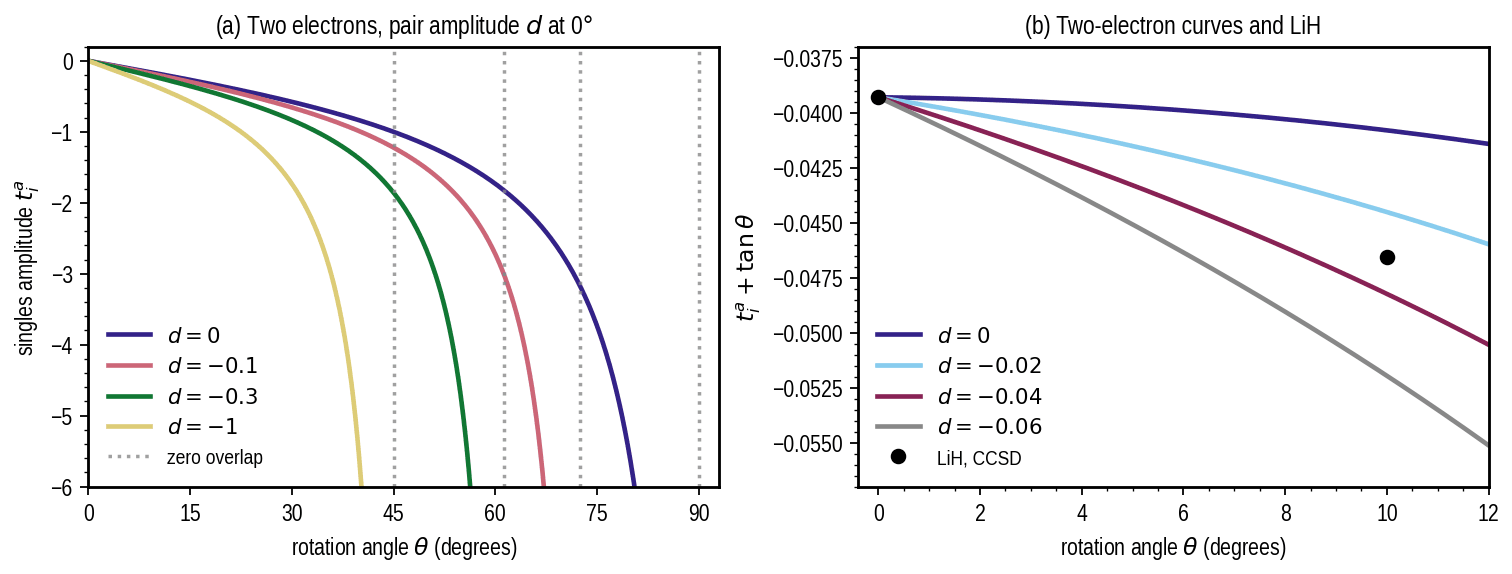

For a single determinant, Thouless' theorem settles what an orbital rotation does to the singles. Mix an occupied orbital $i$ with a virtual $a$ through an angle $\theta$, and the amplitude that restores the original state is $t_i^a=-\tan\theta$, which diverges at 90°. This is the dark blue curve in panel (a). The other curves add one ingredient, a pair amplitude $d$ for exciting both electrons from $i$ to $a$ in the unrotated description.

**What carries over.** Near the origin, weak correlation hardly matters. In panel (a), follow the dark blue and salmon curves out from 0° and note where you can first separate them. LiH, treated with CCSD at 1.6 Å in the 6-31G basis with all four electrons correlated, behaves the same way when its highest occupied orbital is rotated into the lowest virtual one. At 10° the singles amplitude is $-0.2229$, and $-\tan 10^\circ=-0.1763$ supplies most of it. Panel (b) removes that part and keeps the remainder.

**What changes.** The dotted lines in panel (a) mark where the rotated reference loses its overlap with the state, and they move much faster than the small-angle behaviour suggests. With $t_0$ the singles amplitude at 0°, the overlap is proportional to

$$(\cos\theta+t_0\sin\theta)^2+d\,\sin^2\theta .$$

Without correlation this is a perfect square: both electrons lose their overlap together, and the function touches zero without changing sign. A negative $d$ splits the double root into two simple ones, at

$$\cot\theta=-t_0\pm\sqrt{-d}.$$

The splitting goes as the square root of the pair amplitude, whereas the initial slope of $t_i^a$ changes only linearly in $d$. That is why two curves that start out almost together can end at well-separated poles.

The yellow curve is the opposite limit, also familiar. With $d=-1$ and $t_0=0$, the state is that of minimal-basis H₂ at dissociation. A 45° rotation turns the bonding orbital into one localized on a single atom. The doubly occupied reference is then purely ionic, and its overlap with the covalent state is zero.

**Where LiH loses its reference.** The overlap formula isn't restricted to two electrons. The rotation mixes only $i$ and $a$, so the rotated determinant overlaps only with those parts of the exact wavefunction in which the other electrons stay in their reference orbitals. The core is a spectator in this projection, though it still influences the values of $t_0$ and $d$. The curves in panel (b) are therefore a calibration for LiH, to the extent that CCSD reproduces the exact amplitudes. Here its energy at 0° lies only 0.00031 eV above full configuration interaction.

All the curves in (b) start from the LiH value $t_0=-0.0393$. Find the two that enclose the black point at 10°, and interpolate between them vertically to obtain $d$. Interpolation is better than taking the slope of a line through the two points, because even the $d=0$ curve bends downward.

Put your $d$ into the root formula with the plus sign. The enclosing curves alone confine the first zero to between about 76° and 80°; interpolation places it near 78°. An uncorrelated pair with the same $t_0$ would reach its zero just under 88°. A pair amplitude of only a few hundredths thus brings the breakdown forward by about 10°.

The minus sign gives the second zero, near 98°. Between the two, the overlap has the opposite sign, a region that has no counterpart for a single determinant.

These angles locate the poles of the exact cluster amplitudes. They don't guarantee that an iterative CCSD solution can be followed that far: the singles become large well before the overlap vanishes, as the steep ends of the curves in panel (a) show.